# Why the product of resistivity and spin diffusion length ignores purity

Grain boundaries scatter the carriers in a metal line. Adding boundaries shortens the mean free path, which raises the resistivity $\rho$ and shortens the spin diffusion length $L_s$. The aim is to find what happens to the product $\rho L_s$. Cover the text below each **Predict** prompt until you have written down an answer.

## The model and its conventions

The line is a nonmagnetic model metal along $x$.

- **Carriers.** The Fermi surface is a sphere, and all carriers at the Fermi level have speed $v_F$. The total density of states there is $N$, per energy and volume, with $N/2$ for each spin. The carrier charge is $-q$ with $q>0$.
- **Momentum scattering.** Grain boundaries act as randomly placed scatterers. The chance of an event in a path element $ds$ is $ds/l$, where $l$ is the mean free path, whatever the direction of travel. After an event all directions are equally likely. The mean time between events is $\tau=l/v_F$.
- **Side walls.** They reflect specularly and conserve spin, so they leave the velocity along $x$ unchanged. All densities are uniform over the cross-section.
- **Spin relaxation.** Under the Elliott-Yafet premise used here, spin relaxes at momentum-scattering events and not between them. Each event randomises the spin with probability $\varepsilon\ll1$, independently of the outgoing direction.
- **Purity.** A change of purity changes $l$ and leaves $\varepsilon$, $v_F$ and $N$ fixed.

"Randomises" means that up and down are equally likely afterwards. A randomised spin therefore ends up reversed half the time, and the flip probability per event is $\varepsilon/2$.

**Predict.** A group of carriers has spin polarisation $P$. What is its polarisation after every carrier has scattered once?

A fraction $1-\varepsilon$ keeps its spin and the rest contributes zero on average. The answer is $(1-\varepsilon)P$. Counting flips gives the same factor, $1-2(\varepsilon/2)$.

The length $L_s$ is defined by the steady decay $e^{-x/L_s}$ of a spin imbalance away from its source. The claim to be derived, to leading order in $\varepsilon$, is

$$L_s=\frac{l}{\sqrt{3\varepsilon}},\qquad \rho L_s=\frac{1}{q^2Nv_F}\sqrt{\frac{3}{\varepsilon}} .$$

## Route 1: a random walk with a limited memory

This route follows single carriers, turns their walk into a diffusion equation, and obtains the resistivity from equilibrium.

### Step 1: the diffusion coefficient

A carrier moves in straight segments. A segment has length $s$ with probability density $e^{-s/l}/l$, so

$$\langle s^2\rangle=\int_0^\infty s^2\,\frac{e^{-s/l}}{l}\,ds=2l^2 .$$

Let $u$ be the cosine of the angle between the segment and the wire. For uniformly distributed directions, $u$ is uniform between $-1$ and $1$, and $\langle u^2\rangle=1/3$.

**Predict.** What is the mean square displacement along the wire in one segment?

The displacement is $su$, with $s$ and $u$ independent. Its mean square is $2l^2/3$.

Displacements of different segments are independent and have zero mean, so their mean squares add. In a time $t\gg\tau$ the carrier completes $t/\tau$ segments on average, which gives

$$\langle x^2\rangle=\frac{2l^2}{3}\,\frac{t}{\tau}=\frac{2}{3}\,v_Fl\,t .$$

Comparison with the definition $\langle x^2\rangle=2Dt$ yields $D=v_Fl/3$.

### Step 2: the spin relaxation time

Let $S$ be the density of up carriers minus that of down carriers. In a time $dt$ a fraction $dt/\tau$ of the carriers scatters, and each scattered group loses the fraction $\varepsilon$ of its imbalance. In a uniform wire,

$$\frac{dS}{dt}=-\frac{\varepsilon}{\tau}S\equiv-\frac{S}{\tau_s},\qquad \tau_s=\frac{\tau}{\varepsilon}=\frac{l}{\varepsilon v_F}.$$

### Step 3: the decay in space

**Predict.** Both $D$ and $\tau_s$ are proportional to $l$. Which power of $l$ appears in $L_s$?

In the steady state, diffusion into each slice balances relaxation there:

$$D\,\frac{d^2S}{dx^2}=\frac{S}{\tau_s}.$$

An electric field drives both spins equally in a nonmagnetic metal, so to linear order its contribution cancels in $S$. Inserting $S\propto e^{-x/L_s}$ gives

$$L_s=\sqrt{D\tau_s}=\sqrt{\frac{v_Fl}{3}\,\frac{l}{\varepsilon v_F}}=\frac{l}{\sqrt{3\varepsilon}} .$$

The length is proportional to the first power of $l$. The use of a diffusion equation requires $S$ to vary little over one mean free path. Since $l/L_s=\sqrt{3\varepsilon}$, this is the condition $\varepsilon\ll1$.

### Step 4: the resistivity from equilibrium

Let $n$ be the total carrier density, $\phi$ the electric potential and $E=-d\phi/dx$ the field. With carrier charge $-q$, the electric current density is

$$j=\sigma E+qD\,\frac{dn}{dx}.$$

In equilibrium $j=0$, and the electrochemical potential $\mu-q\phi$ is uniform. Hence $d\mu/dx=q\,d\phi/dx=-qE$. For a degenerate metal $dn/d\mu=N$, so $dn/dx=-qNE$.

**Predict.** What must $\sigma$ be for the two currents to cancel?

The condition $0=\sigma E-q^2NDE$ gives the Einstein relation $\sigma=q^2ND$. The resistivity is

$$\rho=\frac{1}{q^2ND}=\frac{3}{q^2Nv_Fl}.$$

### Step 5: the product

$$\rho L_s=\frac{3}{q^2Nv_Fl}\,\frac{l}{\sqrt{3\varepsilon}}=\frac{1}{q^2Nv_F}\sqrt{\frac{3}{\varepsilon}} .$$

The mean free path cancels. Halving it doubles $\rho$ and halves $L_s$.

## Route 2: the kinetic equation

This route uses neither a diffusion coefficient nor the Einstein relation. It solves the Boltzmann equation for the angular distribution of the carriers.

### Step 1: the equation for the spin imbalance

Let $g(x,u)$ be the occupation of up states minus that of down states, integrated over energy, for carriers with direction cosine $u$. Its average over directions is

$$\bar g(x)=\frac12\int_{-1}^{1}g(x,u)\,du .$$

Scattering is elastic, with equal rates for a transition and its reverse. The Pauli blocking factors then cancel, because $f(1-f')-f'(1-f)=f-f'$, and the collision term is linear.

**Predict.** Events remove carriers from direction $u$ at the rate $g/\tau$. At what rate do events return spin imbalance to that direction?

Incoming carriers arrive from all directions equally and keep the fraction $1-\varepsilon$ of their imbalance. The return rate is $(1-\varepsilon)\bar g/\tau$. The steady-state equation, multiplied by $\tau$, is

$$l\,u\,\frac{\partial g}{\partial x}=-g+(1-\varepsilon)\bar g .$$

The linear field term is the same for both spins and cancels in $g$.

### Step 2: an exponential solution

Insert $g=G(u)\,e^{-x/L_s}$ and define $k=l/L_s$, with $0<k<1$:

$$(1-ku)\,G(u)=(1-\varepsilon)\,\bar G .$$

**Predict.** Is the angular distribution uniform?

It is not, since $G(u)=(1-\varepsilon)\bar G/(1-ku)$ is larger for carriers moving away from the source. Averaging this expression over $u$ must return $\bar G$, so

$$1=\frac{1-\varepsilon}{2}\int_{-1}^{1}\frac{du}{1-ku}=(1-\varepsilon)\,\frac{\operatorname{artanh}k}{k}.$$

The decay length therefore follows from

$$\frac{\operatorname{artanh}k}{k}=\frac{1}{1-\varepsilon}.$$

The left side equals $1+k^2/3+k^4/5+\dots$ and rises steadily from 1 to infinity on $0<k<1$. For each $\varepsilon$ between 0 and 1 there is one root $k(\varepsilon)$. It does not contain $l$.

### Step 3: the limit of rare spin relaxation

**Predict.** What is $k$ to leading order in $\varepsilon$?

Expanding both sides gives

$$\frac{k^2}{3}+\frac{k^4}{5}+\dots=\varepsilon+\varepsilon^2+\dots$$

The leading order is $k^2=3\varepsilon$. To find the next order, write $k^2=3\varepsilon(1+a\varepsilon)$. The terms in $\varepsilon^2$ require $a+9/5=1$, so $a=-4/5$. Taking the square root,

$$k=\sqrt{3\varepsilon}\left(1-\frac{2\varepsilon}{5}+\dots\right),\qquad L_s=\frac{l}{k}=\frac{l}{\sqrt{3\varepsilon}}\left(1+\frac{2\varepsilon}{5}+\dots\right).$$

The leading term is the length found in Route 1, and the bracket gives its first correction.

### Step 4: the resistivity from the same scattering

Apply a uniform field $E$ to a uniform wire. Let $f_0(W)$ be the equilibrium occupation at energy $W$ and $f_1$ its linear change. The force $-qE$ gives

$$-qE\,v_Fu\,\frac{\partial f_0}{\partial W}=-\frac{f_1-\bar f_1}{\tau}.$$

The left side is odd in $u$. An isotropic part $\bar f_1$ would carry no current, so we set $\bar f_1=0$. The solution is

$$f_1=qE\,v_F\tau\,u\,\frac{\partial f_0}{\partial W}.$$

**Predict.** Does the spin outcome of an event enter the electric current?

It does not, because the current sums both spins and every event randomises the direction. With $N$ and $v_F$ taken at the Fermi level,

$$j=-qN\int dW\,\frac12\int_{-1}^{1}du\;v_Fu\,f_1=\frac{q^2Nv_F^2\tau}{3}\,E ,$$

where $\int(\partial f_0/\partial W)\,dW=-1$ and $\frac12\int u^2du=1/3$ were used. Since $v_F\tau=l$, the resistivity is $\rho=3/(q^2Nv_Fl)$.

### Step 5: the product

$$\rho L_s=\frac{3}{q^2Nv_F\,k(\varepsilon)}\;\longrightarrow\;\frac{1}{q^2Nv_F}\sqrt{\frac{3}{\varepsilon}}\qquad(\varepsilon\ll1).$$

The expression before the arrow shows that, within this model, the cancellation of $l$ does not require small $\varepsilon$. Small $\varepsilon$ is needed for the square-root prefactor.

## What each route assumes

**Both routes** use the model stated at the start: a spherical Fermi surface, a degenerate nonmagnetic metal, isotropic scattering with one mean free path, specular side walls, and a probability $\varepsilon$ that stays fixed as $l$ changes. Both also assume a linear response to the field.

**Route 1** further assumes:

- times much longer than $\tau$, so that the walk is described by $D$;
- a spin imbalance that varies slowly over $l$, which requires $\varepsilon\ll1$ from the outset;
- a current that is the sum of a drift and a diffusion term, with coefficients fixed by the equilibrium condition.

**Route 2** further assumes:

- a Boltzmann equation with elastic collisions and equal forward and reverse rates;
- a spin imbalance in the form of one exponential with a finite angular distribution.

It permits strong variation over a mean free path and uses $\varepsilon\ll1$ in the final expansion alone.

## Numbers for a model line

Take free electrons with the free-electron mass $m$, an assumed Fermi velocity of 1.4 × 10⁶ m/s and an assumed randomisation probability $\varepsilon$ = 0.002. For free electrons the density is $n=(2mW)^{3/2}/(3\pi^2\hbar^3)$. Differentiating at $W=mv_F^2/2$ gives

$$N=\frac{m^2v_F}{\pi^2\hbar^3},$$

which is 16.1 states per eV and nm³. Two lines differ in their grain boundaries alone.

**Predict.** The second line has the longer mean free path. Which columns of the table change?

| $l$ (nm) | $\rho$ (Ω nm) | $L_s$ (nm) | $\rho L_s$ (Ω nm²) |
|---|---|---|---|
| 20 | 41.6 | 258 | 1.07 × 10⁴ |
| 80 | 10.4 | 1030 | 1.07 × 10⁴ |

The last column stays fixed. Solving the kinetic condition numerically for the same $\varepsilon$ gives $k$ = 0.0774 and a product larger by 0.080 percent, in agreement with the correction $2\varepsilon/5$.

## Three checks of understanding

**1. A change of convention.** Suppose $p$ denotes the probability that an event flips the spin. What replaces $\varepsilon$?

The polarisation is multiplied by $1-2p$ per event, so $\varepsilon=2p$. The product becomes $\sqrt{3/(2p)}/(q^2Nv_F)$.

**2. The inverse problem.** A made-up reading on a line of the same model metal gives $\rho$ = 50 Ω nm and $L_s$ = 200 nm. What is $\varepsilon$?

Squaring the result and solving for the probability gives

$$\varepsilon=\frac{3}{\left(q^2Nv_F\,\rho L_s\right)^2},$$

which is 0.00231 here. The mean free path is not needed.

**3. A second kind of scatterer.** Let the grains also contain isotropic scatterers with mean free path $l_i$ and randomisation probability $\varepsilon_i$, while the boundaries keep $l_b$ and $\varepsilon$. Does the product still ignore the number of boundaries?

Event rates add, so $1/l=1/l_b+1/l_i$. The average probability per event is weighted by these rates:

$$\bar\varepsilon=\frac{\varepsilon/l_b+\varepsilon_i/l_i}{1/l_b+1/l_i}.$$

Both derivations go through with $\bar\varepsilon$ in place of $\varepsilon$. The product now depends on $l_b$ unless $\varepsilon_i=\varepsilon$. With assumed values $l_i$ = 100 nm and $\varepsilon_i$ = 0.01, it is 8320 Ω nm² for $l_b$ = 20 nm and 6440 Ω nm² for $l_b$ = 80 nm. Removing boundaries gives the in-grain events more weight, which raises $\bar\varepsilon$ and lowers the product. A product independent of purity thus rests on a randomisation probability per event that purity leaves unchanged.

The boundary mean free path $l_b$ is varied in the plot of $\rho L_s$ for the same model metal, with $l_i$ = 100 nm and $\varepsilon$ = 0.002 held fixed. The product stays constant when $\varepsilon_i=\varepsilon$. For $\varepsilon_i$ = 0.01 it starts near that constant value when boundaries dominate the scattering and falls to a lower plateau when in-grain events take over.

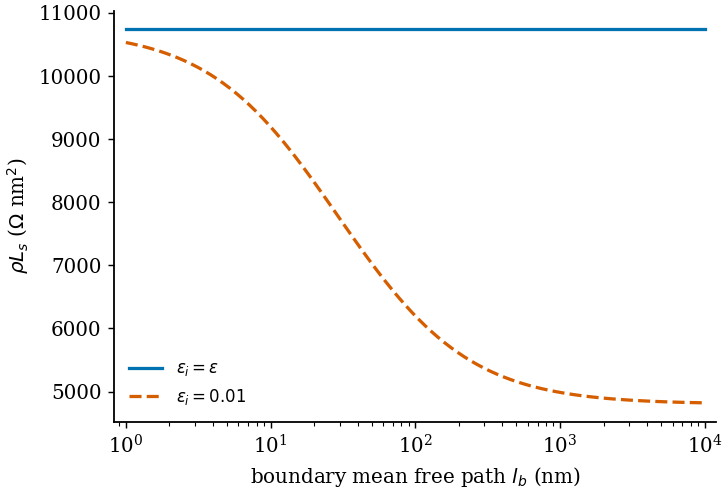

